CRITICAL FIELD FOR CHANNEL CRACKING OF A TENSILE BARRIER

Premises and conventions

A wurtzite barrier of thickness h lies on a substrate that fills the half-space below it. The axes x and y (indexes 1 and 2) lie in the plane of the layer. The axis z (index 3) runs along the polar c axis and points from the substrate to the top surface. Tensile stress and strain count as positive, and so does an electric field E that points along +z. Five premises define the model.

(a) The uncracked barrier is laterally uniform and coherent with the substrate. Its in-plane strains are ε₁ = ε₂ = (a_s − a_b)/a_b > 0, where a_s and a_b are the in-plane lattice constants of the substrate and of the free barrier. Neither dislocations nor the field change this misfit strain.

(b) The top surface carries no traction. An electrode on it sets the potential and has no stiffness.

(c) The field in the barrier is uniform and parallel to z. E is the total field, including the part that polarisation charges produce at zero bias.

(d) The barrier is a stable linear piezoelectric. With strains measured from the state free of stress and field, stiffnesses cᵢⱼ at constant field and piezoelectric constants eᵢⱼ, the normal stresses are

σ₁ = c₁₁ε₁ + c₁₂ε₂ + c₁₃ε₃ − e₃₁E,   (1)
σ₃ = c₁₃(ε₁ + ε₂) + c₃₃ε₃ − e₃₃E,   (2)

and σ₂ follows from (1) by exchanging ε₁ and ε₂. The signs are taken as c₁₃ > 0, e₃₃ > 0 and e₃₁ < 0.

(e) A crack is treated by linear continuum elasticity. The field enters through the stress of the uncracked layer, and the model assigns the crack no electrical energy and no effect on the field. The crack reaches from the top surface to the interface, which stays bonded. It costs the fracture energy Gc per unit area of the crack plane, both faces counted together.

Problem 1. The stress at zero field

Find the strain ε₃ and the in-plane stress of the uncracked barrier at E = 0.

Solution. In a laterally uniform layer without body forces, equilibrium along z reads dσ₃/dz = 0. Premise (b) gives σ₃ = 0 at the top, so σ₃ = 0 at every depth.

Pause and predict: the substrate stretches the layer along both x and y. Does the layer become thicker or thinner, and does that change raise or lower the in-plane stress?

Set σ₃ = 0, ε₂ = ε₁ and E = 0 in (2). The result is

ε₃ = −2c₁₃ε₁/c₃₃.

This strain is negative, so the layer becomes thinner. Inserting it in (1) gives the zero-field stress, which we call σ₀:

σ₀ = Mε₁,   with M = c₁₁ + c₁₂ − 2c₁₃²/c₃₃.   (3)

M is the biaxial modulus. A layer held at fixed thickness would carry the stress (c₁₁ + c₁₂)ε₁, so the thinning lowers the stress by 2c₁₃²ε₁/c₃₃. The stored energy per unit volume is (σ₁ε₁ + σ₂ε₂)/2 = Mε₁². It is positive in a stable solid, so M > 0 and σ₀ is tensile.

Problem 2. The stress in a field

Find the in-plane stress at a field E, and decide which polarity of the top electrode increases the tension.

Solution. The field leaves ε₁ and ε₂ fixed by premise (a), and the argument for σ₃ = 0 still holds.

Pause and predict: equation (1) contains the term −e₃₁E. Is that the whole effect of the field on σ₁, or can e₃₃ enter as well?

The constant e₃₃ enters because the thickness is free to change. Equation (2) with σ₃ = 0 now gives

ε₃ = (e₃₃E − 2c₁₃ε₁)/c₃₃.

Insert this in (1) and collect the terms in ε₁ and in E:

σ₁ = (c₁₁ + c₁₂ − 2c₁₃²/c₃₃)ε₁ + (e₃₃c₁₃/c₃₃ − e₃₁)E.

In short form,

σ₁ = Mε₁ + e_eff E,   with e_eff = e₃₃c₁₃/c₃₃ − e₃₁.   (4)

The part −e₃₁ is the direct piezoelectric stress. The part e₃₃c₁₃/c₃₃ arises in two steps: the field adds e₃₃E/c₃₃ to ε₃, and the stiffness c₁₃ turns that strain into in-plane stress. With the signs of premise (d) both parts are positive, so e_eff > 0.

Setting σ₁ = 0 in (4) shows that a detached layer would take the in-plane strain −e_eff E/M. A positive field would thus shrink it, and the substrate, by preventing the shrinkage, puts it under further tension.

Since E is minus the gradient of the potential, a positive E means that the top surface lies below the interface in potential, by the amount Eh. Making the top electrode more negative with respect to the interface therefore increases the tension.

Problem 3. The plane-strain modulus

Define Y as the ratio Δσ₁/Δε₁ for a change in which the strain ε₂, the stress σ₃ and the field stay fixed. Express Y through the stiffnesses, and find its form for an isotropic solid.

Solution. The condition Δε₂ = 0 is that of plane strain. It is the condition met far behind the front of a long straight crack running along y, where the crack displaces material in the x–z plane and nothing depends on y.

Pause and predict: which terms of M change when the layer is stretched along one in-plane axis instead of two?

With Δε₂ = 0 and Δσ₃ = 0, equation (2) gives Δε₃ = −c₁₃Δε₁/c₃₃. Equation (1) then gives Δσ₁ = YΔε₁, with

Y = c₁₁ − c₁₃²/c₃₃.   (5)

Compared with M, the term c₁₂ has gone and the thinning term is halved.

An isotropic solid with Lamé constants λ and μ has c₁₁ = c₃₃ = λ + 2μ and c₁₃ = λ. For it,

Y = 4μ(λ + μ)/(λ + 2μ) = 2μ/(1 − ν),

where ν = λ/[2(λ + μ)] is Poisson's ratio. This is the plane-strain modulus of isotropic elasticity.

Problem 4. The energy released by a channel

A channel is a crack that spans the thickness of the barrier and grows sideways along the layer. Let it lie in the plane x = 0 and advance along y, with σ₁ > 0. Assume a steady state: the channel is so long compared with h that its front moves without changing shape. Find the energy G released per unit of new crack area.

Solution. Far ahead of the front the barrier is uncracked. Far behind it the crack has an opening δ(s) that depends on the depth s below the surface but not on y.

Pause and predict: must we know the stress field around the front to find the energy released when the front advances by Δy?

We need not know it. The region around the front is shifted unchanged, so its energy drops out of the balance. The net effect of the advance is to replace a slice of length Δy far ahead by a slice of the same length far behind. If U is the energy released per unit length in that replacement, the advance releases UΔy and creates the crack area hΔy. Hence G = U/h.

To find U, cut the slice along x = 0 and hold the faces together with tractions equal to σ₁. Then lower the tractions gradually to zero. By linearity, the traction is σ₁(1 − t) when the opening is tδ(s), with t running from 0 to 1. Each face moves by half the opening, and the two faces together give up the work σ₁δ/2 per unit area. Therefore

U = (σ₁/2) ∫₀ʰ δ(s) ds.

Pause and predict: with which powers of σ₁ and h does U grow?

The opening is proportional to the load σ₁. The geometry contains the single length h, so dimensional analysis gives

δ(s) = (σ₁h/Y) f(s/h).

The dimensionless function f depends on ratios of the elastic constants of barrier and substrate. With u = s/h we obtain U = Zσ₁²h²/Y, which is quadratic in both σ₁ and h. Division by h gives the steady-state release rate

G = Zσ₁²h/Y,   with Z = (1/2) ∫₀¹ f(u) du.   (6)

The number Z is independent of σ₁ and h, and its value refers to the definition (5) of Y. The length of the channel does not appear in (6), so a channel that can advance at a given stress can continue to advance at that stress.

Problem 5. The factor Z in a solvable geometry

Use two standard results for a slit of half-width b in an infinite, homogeneous, isotropic solid in plane strain, under a tension σ₁ normal to the slit. The opening at the distance s from its centre is δ = (4σ₁/Y)√(b² − s²), and the stress intensity factor at each tip is K = σ₁√(πb). Find Z for one half of a slit with b = h in two ways. Then deduce a bound on Z for a crack at a free surface.

Solution. The first way uses the opening. Here f(u) = 4√(1 − u²), and the integral of √(1 − u²) from 0 to 1 is the area π/4 of a quarter circle. Equation (6) gives

Z = (1/2) × 4 × π/4 = π/2.

The second way uses Irwin's relation, by which a tip in plane strain releases the energy K²/Y = πσ₁²b/Y per unit area as it advances.

Pause and predict: is the channel's G equal to this rate at b = h, or is it smaller?

Let the slit grow from b = 0 to b = h, and add up the energy released at one tip:

U = ∫₀ʰ (πσ₁²b/Y) db = πσ₁²h²/(2Y).

Thus G = U/h = πσ₁²h/(2Y), and again Z = π/2. The channel's G is the average of the tip rate over the depth, which is half of the tip rate at b = h.

The plane s = 0 through the centre of the slit is a mirror plane. In the deformation caused by the crack it carries no shear and does not move along its normal. The half slit is therefore a surface crack in a half-space whose surface may slide but may neither rise nor sink.

Pause and predict: does freeing that surface raise or lower Z?

The deformation caused by the crack is that produced by a pressure σ₁ on its faces, and the potential energy of this loading problem at equilibrium is −U. By the theorem of minimum potential energy, removing a constraint cannot raise the minimum, so it cannot lower U. Hence Z ≥ π/2 for a barrier with a free surface when barrier and substrate share the same isotropic elastic constants. For other pairs of solids, (6) keeps its form, and we carry Z as a parameter.

Problem 6. The critical field

Find the field Ec above which a long channel can advance.

Solution. By Griffith's energy criterion, the channel can advance when the energy released per unit area reaches the energy spent, that is, when G ≥ Gc. At the threshold, (6) gives

σ₁² = GcY/(Zh).

Pause and predict: this equation has two roots for σ₁, and hence two roots for the field. Do both describe cracking?

They do not. The opening δ is proportional to σ₁, so the negative root would make the faces pass through each other. Under compression the faces stay in contact, and the derivation of (6) does not apply. The positive root is the critical stress,

σc = √(GcY/(Zh)).   (7)

Set the stress (4) equal to σc and solve for the field:

Ec = [√(GcY/(Zh)) − Mε₁]/(e₃₃c₁₃/c₃₃ − e₃₁),   (8)

with M = c₁₁ + c₁₂ − 2c₁₃²/c₃₃ and Y = c₁₁ − c₁₃²/c₃₃.

The numerator is the stress margin that the misfit leaves, and the denominator is the stress added per unit field. Because e_eff > 0, the channel can advance for E ≥ Ec and cannot for E < Ec. A negative Ec means that the misfit stress alone is enough to drive it. Equation (8) holds under premises (a) to (e), for an existing channel in the steady state of Problem 4.

Problem 7. Critical thickness and sensitivity

Find the thickness h₀ at which Ec vanishes, and express Ec through h/h₀. For h < h₀, find how small relative changes of the parameters affect Ec.

Solution. The numerator of (8) vanishes when σc = σ₀, which by (7) happens at

h₀ = GcY/(Zσ₀²).   (9)

It follows that σc/σ₀ = √(h₀/h). Define the field scale Es = σ₀/e_eff, at which the field would double the zero-field stress. Equations (8) and (6) become

Ec = Es[√(h₀/h) − 1],   (10)
G = G₀(1 + E/Es)²,   with G₀ = Zσ₀²h/Y.   (11)

Here G₀ is the release rate at zero field, and G₀/Gc = h/h₀. Equation (11) requires E > −Es, so that the stress is tensile.

Pause and predict: σc varies as the square root of Gc. Does a rise of 1 % in Gc then raise Ec by half a per cent, by less, or by more?

It raises Ec by more, because Ec is proportional to the difference σc − σ₀, which is smaller than σc. At fixed stiffnesses, (7) and (3) give

dσc/σc = (1/2)(dGc/Gc − dZ/Z − dh/h),   dσ₀/σ₀ = dε₁/ε₁.

Introduce the amplification factor

A = σc/(σc − σ₀) = 1/[1 − √(h/h₀)].

Then σ₀/(σc − σ₀) = A − 1, and differentiating Ec = (σc − σ₀)/e_eff yields

dEc/Ec = (A/2)(dGc/Gc − dZ/Z − dh/h) − (A − 1)dε₁/ε₁ − de_eff/e_eff.   (12)

For 0 < h < h₀ the factor A exceeds 1, and it grows without limit as h approaches h₀. A relative change in e_eff is not amplified. The reciprocal 1/A = e_eff Ec/σc is the share of the critical stress that the field supplies.

Problem 8. A 6 nm AlN barrier on GaN

Find the critical field of a model AlN barrier of thickness h = 6 nm on GaN. For the stiffnesses of AlN use the compiled values (Oses 2018), taken as constants at fixed field:

c₁₁ = 410.5 GPa, c₁₂ = 148.5 GPa, c₁₃ = 98.9 GPa, c₃₃ = 388.5 GPa.

The remaining quantities are assumed parameters of the model:

misfit strain ε₁ = 0.025,
piezoelectric constants e₃₃ = 1.5 C/m² and e₃₁ = −0.6 C/m²,
channel factor Z = 2,
fracture energy Gc = 6 J/m².

The GaN substrate enters through ε₁ and Z. Results that rest on these assumed values are those of the model and are not measured properties of AlN on GaN.

Solution. Equations (3) and (5) give the two moduli,

M = 508.6 GPa,   Y = 385.3 GPa.

At zero field the strain along z is ε₃ = −0.0127, and the in-plane stress is

σ₀ = Mε₁ = 12.72 GPa.

The zero-field release rate from (11) is G₀ = 5.04 J/m².

Pause and predict: compare G₀ with the assumed Gc. Is Ec positive or negative, and will the field or the misfit supply most of the critical stress?

G₀ is smaller than Gc, so Ec is positive. Their ratio is G₀/Gc = 0.839, and (9) puts the zero-field critical thickness at h₀ = 7.15 nm. Equation (7) gives

σc = 13.88 GPa,

which leaves the margin σc − σ₀ = 1.16 GPa. The field has to supply 8.4 % of the critical stress, and the misfit supplies the rest.

The change of thickness contributes e₃₃c₁₃/c₃₃ = 0.382 C/m² to the stress coefficient. Adding the direct part −e₃₁ gives e_eff = 0.982 C/m². Equation (8) then yields

Ec = 11.9 MV/cm.

Equation (10) gives the same value with Es = 130 MV/cm. At this field the top surface lies below the interface in potential by Ec h = 7.11 V. By premise (c), this is the total drop across the barrier, including the drop present at zero bias.

Problem 9. The margins of this barrier

For the model of Problem 8, find how Ec responds to changes in thickness, fracture energy and misfit. Then find the limit on each of these three quantities, the others being fixed, below or above which a channel cannot advance at a total field E = 8 MV/cm.

Solution. The amplification factor is A = 11.9. By (12), to first order, an increase of 1 % in h lowers Ec by 6.0 %, and an increase of 1 % in Gc raises it by the same amount. A relative increase of 1 % in ε₁ lowers it by 11 %.

Pause and predict: what sign has Ec for a barrier of 7.5 nm? What sign has it for the 6 nm barrier if the assumed fracture energy is 5 J/m²?

Both are negative, because the first case has h > h₀ and the second has Gc < G₀. Equation (8) at Gc = 6 J/m² gives:

h = 5.5 nm:  Ec = 18.1 MV/cm
h = 6 nm:  Ec = 11.9 MV/cm
h = 6.5 nm:  Ec = 6.3 MV/cm
h = 7 nm:  Ec = 1.4 MV/cm
h = 7.5 nm:  Ec = -3.1 MV/cm

At h = 6 nm, other assumed fracture energies give:

Gc = 5 J/m²:  Ec = -0.5 MV/cm
Gc = 5.5 J/m²:  Ec = 5.8 MV/cm
Gc = 6.5 J/m²:  Ec = 17.6 MV/cm

Pause and predict: at the prescribed field, by what factor is the limiting thickness smaller than h₀?

By (11) the field multiplies the release rate by (1 + E/Es)² = 1.127. Since G is proportional to h, the limiting thickness is h₀ divided by this factor. Solving G < Gc for each quantity in turn gives

h < h₀/(1 + E/Es)² = 6.34 nm,
Gc > G₀(1 + E/Es)² = 5.68 J/m²,
ε₁ < (σc − e_eff E)/M = 0.0257.

The model barrier meets these three equivalent conditions. With the assumed parameters, a long channel in 6 nm of AlN on GaN stays at rest at 8 MV/cm and can advance once the total field along +z reaches Ec = 11.9 MV/cm.

The critical field Ec from (8) is plotted against the thickness h for four assumed fracture energies, with ε₁ = 0.025, Z = 2 and the other constants of Problem 8 held fixed; a long channel can advance at fields on or above each curve. The curve for Gc = 6 J/m² falls through the prescribed field of 8 MV/cm at h = 6.34 nm and through zero at h₀ = 7.15 nm, beyond which the misfit stress alone drives the channel. A lower fracture energy moves both crossings to thinner barriers, in proportion to Gc.

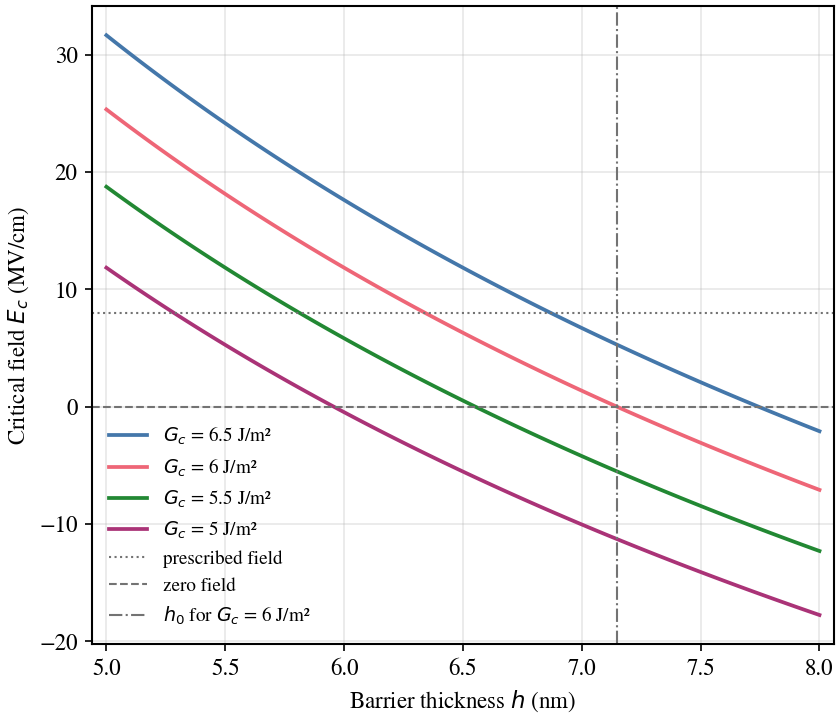

